\section*{Shot noise of a chaotic graphene cavity}

\textbf{Student.} I have a graphene cavity between two constrictions. Nothing inside scatters inelastically, and the constrictions are ballistic. Where could shot noise come from?

\textbf{Lecturer.} From electrons that may leave through either constriction. Let me fix the premises, and you can attack them one at a time. Constriction $i$ carries $N_i$ open channels per spin, both valleys counted, and $N=N_1+N_2$. Transport is elastic and phase coherent, interactions are left out, and the temperature is zero. A voltage $V>0$ opens an energy window of width $eV$, with $e>0$, in which reservoir 1 is full and reservoir 2 is empty. The channel numbers are constant across the window.

For the noise I use the one-sided spectral density at zero frequency,
\begin{equation}
S=2\int_{-\infty}^{\infty}\langle\delta I(t)\,\delta I(0)\rangle\,dt .
\end{equation}
The Landauer--B\"uttiker formulas for two spin directions then read, after an ensemble average that is independent of energy within the window,
\begin{equation}
I=\frac{2e^2}{h}V\Big\langle\sum_n T_n\Big\rangle,\qquad
S=2e\,\frac{2e^2}{h}V\Big\langle\sum_n T_n(1-T_n)\Big\rangle ,
\label{eq:lb}
\end{equation}
where $T_n$ are the eigenvalues of $tt^\dagger$ and $t$ is the block of the scattering matrix that leads from constriction 1 to constriction 2. The Fano factor is
\begin{equation}
F=\frac{S}{2eI}=\frac{\langle\sum_n T_n(1-T_n)\rangle}{\langle\sum_n T_n\rangle}.
\label{eq:fano}
\end{equation}

\textbf{Student.} That is a ratio of averages. Why not the average of the ratio?

\textbf{Lecturer.} Because I define $F$ here from the averaged noise and the averaged current. That is a convention, and we keep it throughout.

\subsection*{What chaos means for the scattering matrix}

\textbf{Student.} So far the word ``chaotic'' has done no work.

\textbf{Lecturer.} It enters as one premise: the $N\times N$ scattering matrix $\mathcal S$ is distributed uniformly over the unitary group. Its statistics do not change when $\mathcal S$ is multiplied from the left or the right by any fixed unitary matrix. I also assume a weak magnetic field that breaks time-reversal symmetry, so that no further symmetry ties the elements together, and edges that mix the valleys.

\textbf{Student.} Then you need averages of four matrix elements. Are you going to quote a table?

\textbf{Lecturer.} No, invariance and unitarity suffice. Take two elements $u,v$ from the same row and define
\begin{equation}
\kappa=\langle|u|^4\rangle,\qquad \alpha=\langle|u|^2|v|^2\rangle .
\end{equation}
Mixing two columns turns $u$ into $(u+v)/\sqrt2$, and the fourth moment must stay the same:
\begin{equation}
\kappa=\tfrac14\big\langle(|u|^2+|v|^2+2\,\mathrm{Re}\,uv^*)^2\big\rangle
=\tfrac14\,(2\kappa+2\alpha+2\alpha).
\end{equation}

\textbf{Student.} Where did the cross terms go, and where does the last $2\alpha$ come from?

\textbf{Lecturer.} Multiplying one column by a phase is also a unitary operation, so the relative phase of $u$ and $v$ is uniform. The terms linear in $\mathrm{Re}\,uv^*$ average to zero, while $4\langle(\mathrm{Re}\,uv^*)^2\rangle=4\cdot\alpha/2=2\alpha$. Hence $\kappa=2\alpha$. A row has unit length, so the square of its length also averages to one:
\begin{equation}
1=N\kappa+N(N-1)\alpha=N(N+1)\alpha,
\qquad \alpha=\frac{1}{N(N+1)} .
\label{eq:A}
\end{equation}
The same value holds for two elements of one column, by invariance from the left.

\textbf{Student.} Two elements of one row are not enough. The square of $tt^\dagger$ contains two different rows.

\textbf{Lecturer.} Right, so we need, for $a\neq b$ and $c\neq d$,
\begin{equation}
B=\langle \mathcal S_{ac}\mathcal S_{bc}^*\mathcal S_{bd}\mathcal S_{ad}^*\rangle .
\end{equation}
Permutations are unitary, so $B$ is the same for every such choice of indices. Different rows are orthogonal, $\sum_d \mathcal S_{bd}\mathcal S_{ad}^*=0$. Multiply this by $\mathcal S_{ac}\mathcal S_{bc}^*$ and average. The term $d=c$ gives $\alpha$, and each of the other $N-1$ terms gives $B$:
\begin{equation}
\alpha+(N-1)B=0,\qquad B=-\frac{1}{N(N^2-1)} .
\label{eq:B}
\end{equation}

\textbf{Student.} A negative average for a product of amplitudes?

\textbf{Lecturer.} It is an interference term, not a probability. Orthogonality forces it to cancel the positive term $\alpha$.

\subsection*{From the averages to the Fano factor}

\textbf{Student.} Now do the current first.

\textbf{Lecturer.} All $N$ elements of a row have the same mean square, so $\langle|\mathcal S_{ac}|^2\rangle=1/N$. The block $t$ has $N_1N_2$ elements, and
\begin{equation}
\Big\langle\sum_nT_n\Big\rangle=\langle\mathrm{tr}\,tt^\dagger\rangle=\frac{N_1N_2}{N}.
\label{eq:mean}
\end{equation}
With \eqref{eq:lb} this gives a conductance $G=(2e^2/h)N_1N_2/N$, the series combination of the two constrictions.

For the noise, let $r'$ be the block that returns electrons from constriction 2 to itself. Unitarity of $\mathcal S$ gives $tt^\dagger+r'r'^\dagger=1$, and therefore
\begin{equation}
\sum_nT_n(1-T_n)=\mathrm{tr}\,tt^\dagger r'r'^\dagger
=\sum_{a,b\in2}\ \sum_{c\in1}\ \sum_{d\in2}
\mathcal S_{ac}\mathcal S_{bc}^*\mathcal S_{bd}\mathcal S_{ad}^* .
\end{equation}
Here $a,b$ label outgoing channels, and $c,d$ label incoming ones. Since $c$ and $d$ belong to different constrictions, they never coincide.

\textbf{Student.} But $a$ and $b$ can coincide.

\textbf{Lecturer.} They do in $N_1N_2^2$ terms, each worth $\alpha$. They differ in $N_1N_2^2(N_2-1)$ terms, each worth $B$. So
\begin{align}
\Big\langle\sum_nT_n(1-T_n)\Big\rangle
&=\frac{N_1N_2^2}{N(N+1)}\left[1-\frac{N_2-1}{N-1}\right]\nonumber\\
&=\frac{N_1^2N_2^2}{N(N^2-1)} ,
\label{eq:noise}
\end{align}
because the bracket equals $N_1/(N-1)$. Divide by \eqref{eq:mean}:
\begin{equation}
F=\frac{N_1N_2}{N^2-1}\ \longrightarrow\ \frac{N_1N_2}{(N_1+N_2)^2}
\qquad(N_1,N_2\gg1).
\label{eq:main}
\end{equation}

\textbf{Student.} And the symmetric cavity has $1/4$. Could an asymmetric one do better?

\textbf{Lecturer.} Not if ``better'' means noisier. Rewrite the limit as
\begin{equation}
\frac{N_1N_2}{N^2}=\frac14-\frac14\left(\frac{N_1-N_2}{N}\right)^2 .
\end{equation}
Asymmetry lowers the Fano factor.

\textbf{Student.} You assumed that the edges mix the valleys. Suppose they do not.

\textbf{Lecturer.} Then take two independent uniform matrices, one per valley, with $N_1/2$ and $N_2/2$ channels. Both noise and current are sums of two equal contributions, so \eqref{eq:main} applies with halved channel numbers:
\begin{equation}
F=\frac{(N_1/2)(N_2/2)}{(N/2)^2-1}=\frac{N_1N_2}{N^2-4} .
\end{equation}
The limit of many channels is the same.

\textbf{Student.} I know another argument, with a density of transmission eigenvalues $\rho(T)\propto1/\sqrt{T(1-T)}$. Does it give your formula?

\textbf{Lecturer.} Try it. Put $T=\sin^2\theta$, which makes $\theta$ uniform between $0$ and $\pi/2$:
\begin{equation}
F=\frac{\int_0^{\pi/2}\sin^2\theta\cos^2\theta\,d\theta}{\int_0^{\pi/2}\sin^2\theta\,d\theta}
=\frac{\pi/16}{\pi/4}=\frac14 .
\end{equation}
This agrees with \eqref{eq:main} for $N_1=N_2$. But the density has mean $1/2$. Our mean \eqref{eq:mean}, shared among $\min(N_1,N_2)$ eigenvalues, is $\max(N_1,N_2)/N$. For unequal constrictions that exceeds $1/2$, so this density cannot describe them.

\subsection*{The same answer from the occupation of the cavity}

\textbf{Student.} I still distrust a result made of random matrices. Can I see it without them?

\textbf{Lecturer.} Yes, with a different premise: the cavity mixes electrons so well that all states leaving it at energy $E$ have one mean occupation $f(E)$, and the streams into different channels fluctuate independently. Number conservation at each energy requires $N_1f_1+N_2f_2=(N_1+N_2)f$, where $f_i$ is the occupation in reservoir $i$. In the window $f_1=1$ and $f_2=0$, so
\begin{equation}
f=\frac{N_1}{N},\qquad 1-f=\frac{N_2}{N}.
\end{equation}

\textbf{Student.} An occupation is a mean. Where is the noise?

\textbf{Lecturer.} In each channel and for each spin, an energy interval $dE$ delivers $dE/h$ states per unit time, and each is filled with probability $f$. The variance per state is $f(1-f)$. With $g_i=(2e^2/h)N_i$, the current $\xi_i$ from this randomness at constriction $i$ has
\begin{equation}
S_i=2g_i\int f(1-f)\,dE .
\end{equation}
The incoming streams are full or empty and add nothing.

\textbf{Student.} Then $S_1$ and $S_2$ differ, although the current through both constrictions must be the same.

\textbf{Lecturer.} That is why the cavity has to respond. A fluctuation $\delta f$ adds $g_i\phi$ to the outgoing current at constriction $i$, with $e\phi=\int\delta f\,dE$. At zero frequency no charge accumulates, so the two outgoing fluctuations $\xi_i+g_i\phi$ sum to zero. This fixes $\phi=-(\xi_1+\xi_2)/(g_1+g_2)$ and
\begin{equation}
\delta I_1=\xi_1+g_1\phi=\frac{g_2\xi_1-g_1\xi_2}{g_1+g_2} .
\end{equation}
Since $\xi_1$ and $\xi_2$ are independent,
\begin{equation}
S=\frac{g_2^2S_1+g_1^2S_2}{(g_1+g_2)^2}
=\frac{2g_1g_2}{g_1+g_2}\int f(1-f)\,dE,\qquad G=\frac{g_1g_2}{g_1+g_2} .
\end{equation}
The integrand is constant over the width $eV$, so $S=2eGV\,N_1N_2/N^2$. With $I=GV$ we recover the limit in \eqref{eq:main}.

\subsection*{A finite Ehrenfest time}

\textbf{Student.} Here is my main objection. A short classical path knows where it is going. Why should an electron on it be random at all?

\textbf{Lecturer.} It need not be, and that calls for a refined model. I add three premises.

First, the dwell time $t$ has the density $e^{-t/\tau_D}/\tau_D$, and the exit is constriction $j$ with probability $N_j/N$, whatever $t$ is.

Second, neighbouring trajectories that enter and leave together form bands in phase space. The area of a band with dwell time $t$ is $a_0e^{-\lambda t}$, where $\lambda$ is the Lyapunov exponent and $a_0>h$. While the area exceeds $h$, the band holds modes that follow it to a single exit, with $T=0$ or $T=1$. The limiting dwell time defines the Ehrenfest time in our convention:
\begin{equation}
a_0e^{-\lambda\tau_E}=h,\qquad \tau_E=\frac1\lambda\ln\frac{a_0}{h}.
\label{eq:te}
\end{equation}

Third, the modes with $t>\tau_E$ scatter by a uniform unitary matrix of their own.

\textbf{Student.} How many modes are left for that matrix?

\textbf{Lecturer.} A fraction
\begin{equation}
p=\int_{\tau_E}^{\infty}\frac{e^{-t/\tau_D}}{\tau_D}\,dt=e^{-\tau_E/\tau_D}
\end{equation}
at each constriction, so $pN_1$ and $pN_2$ channels. I take both to be large. The current collects both classes of modes:
\begin{equation}
\Big\langle\sum_nT_n\Big\rangle=(1-p)\frac{N_1N_2}{N}+p\,\frac{N_1N_2}{N}=\frac{N_1N_2}{N} .
\end{equation}
The noise gets nothing from $T=0$ or $T=1$. The large-number limit of \eqref{eq:noise}, with $N_i$ replaced by $pN_i$, supplies the rest:
\begin{equation}
\Big\langle\sum_nT_n(1-T_n)\Big\rangle=\frac{(pN_1)^2(pN_2)^2}{(pN)^3}=p\,\frac{N_1^2N_2^2}{N^3} .
\end{equation}
The ratio is
\begin{equation}
F=\frac{N_1N_2}{(N_1+N_2)^2}\,e^{-\tau_E/\tau_D} .
\label{eq:final}
\end{equation}

\textbf{Student.} So the conductance stays put while the noise drops.

\textbf{Lecturer.} In this model, yes. And for $\tau_E\ll\tau_D$ the earlier result returns.

Every curve in the figure peaks at the symmetric cavity, $N_1=N_2$. Plotted is the Fano factor \eqref{eq:final} against the share $N_1/N$, with $\tau_E/\tau_D$ held at 0, 1/2 and 1 and with $pN_1$ and $pN_2$ taken to be large. Raising $\tau_E/\tau_D$ scales the whole curve down by the factor $e^{-\tau_E/\tau_D}$ and leaves the peak where it is.

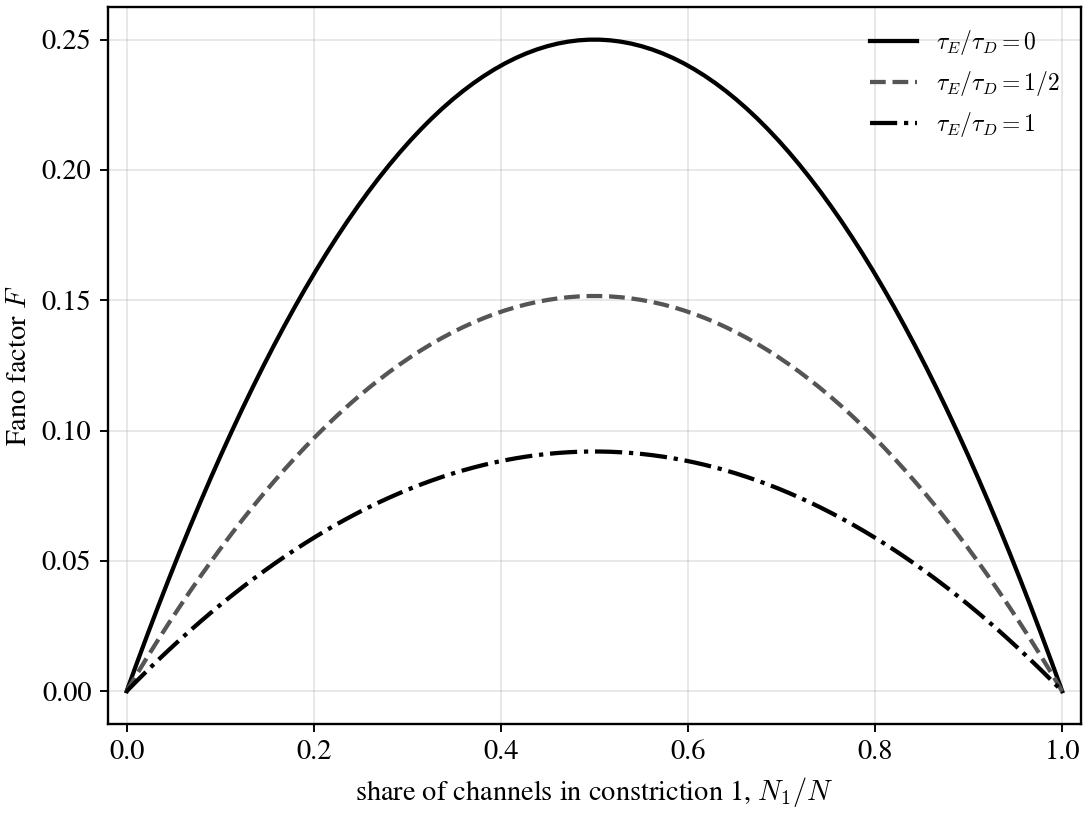

\subsection*{Numbers for a graphene cavity}

\textbf{Student.} Put numbers in, and tell me which ones you made up.

\textbf{Lecturer.} The geometry is given: a cavity of area $L^2$ with $L=2000$ nm and constrictions of widths $W_1=300$ nm and $W_2=600$ nm. The carrier density is $n=0.01$ nm$^{-2}$, and the bias is 1 mV. The model has a linear dispersion with an assumed velocity $v=1000$ nm/ps. With two spins and two valleys, $n=4\pi k_F^2/(2\pi)^2$, so $k_F=\sqrt{\pi n}=0.177$ nm$^{-1}$.

For the channels I assume the counting rule $N_i=2\lfloor k_FW_i/\pi\rfloor$, where the prefactor counts the valleys. It gives $N_1=32$ and $N_2=66$. The window extends from the Fermi energy down by $eV$, and the rule gives the same integers at its lower edge.

\textbf{Student.} And without the Ehrenfest time?

\textbf{Lecturer.} Then $F=0.220$ from \eqref{eq:main}. Whether you divide by $N^2=9604$ or by $N^2-1=9603$ does not affect the printed digits.

\textbf{Student.} The dwell time is not on your list.

\textbf{Lecturer.} It follows from the geometry if the electrons fill the cavity uniformly and isotropically. The escape rate through width $W_i$ is
\begin{equation}
\frac{vW_i}{L^2}\int_{-\pi/2}^{\pi/2}\cos\theta\,\frac{d\theta}{2\pi}=\frac{vW_i}{\pi L^2},
\qquad \tau_D=\frac{\pi L^2}{v(W_1+W_2)} .
\end{equation}
Hence $\tau_D=14.0$ ps. For the Ehrenfest time I assume $\lambda=v/L$ and a common initial band area $a_0=2\hbar k_FW_1W_2/L$, so that $a_0/h=k_FW_1W_2/(\pi L)=5.08$. Then \eqref{eq:te} gives $\tau_E=3.25$ ps and $p=0.792$. The random matrix keeps $pN_1=25.4$ and $pN_2=52.3$ channels, on average. From \eqref{eq:final},
\begin{equation}
F=0.220\times0.792=0.174 .
\end{equation}

\textbf{Student.} What does that mean for the current noise?

\textbf{Lecturer.} The current is $I=GV=1670$ nA. The noise $S=2eFI$ equals the full Poisson noise $2eI_P$ of a smaller current, $I_P=FI=291$ nA.